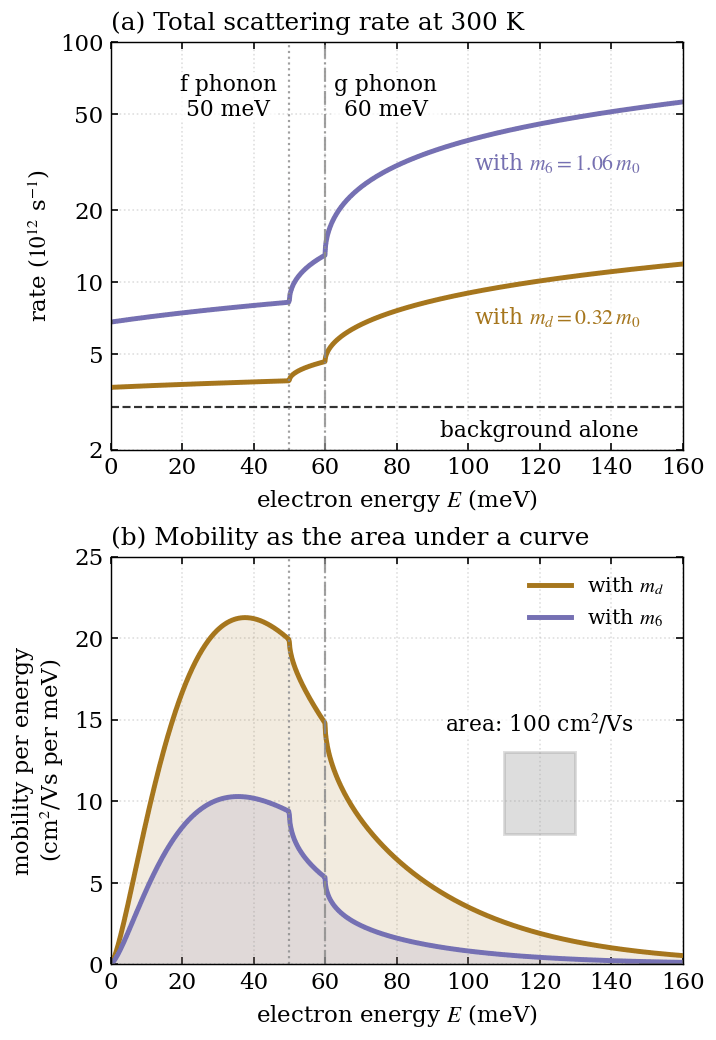

An electron's **scattering rate** is the number of collisions it makes per second. The **mobility** of a material is the drift speed its electrons gain per unit of electric field. One describes single electrons, the other a whole crowd. Panel (b) connects them: at each energy, the curve's height is a weight, set by how many electrons there are and how fast they move, divided by the rate in (a). The area beneath is the mobility.

The curves come from a simplified model of silicon with an assumed constant background rate. The violet ones deliberately make scattering by lattice vibrations (phonons) six times too frequent.

How much mobility does that cost? Use the grey rectangle as a measuring tile. About 13 tiles fit under the brown curve and 5½ under the violet one, so the mobility falls by a factor of about 2.4. Now divide the two rates in (a), first at 40 meV, then at 100 meV. Only the first ratio comes close to 2.4. Panel (b) shows why: most of the area lies to the left of the dotted line, where electrons have too little energy to emit either phonon. Mobility mainly reflects the scattering rates at the energies that supply most of its area.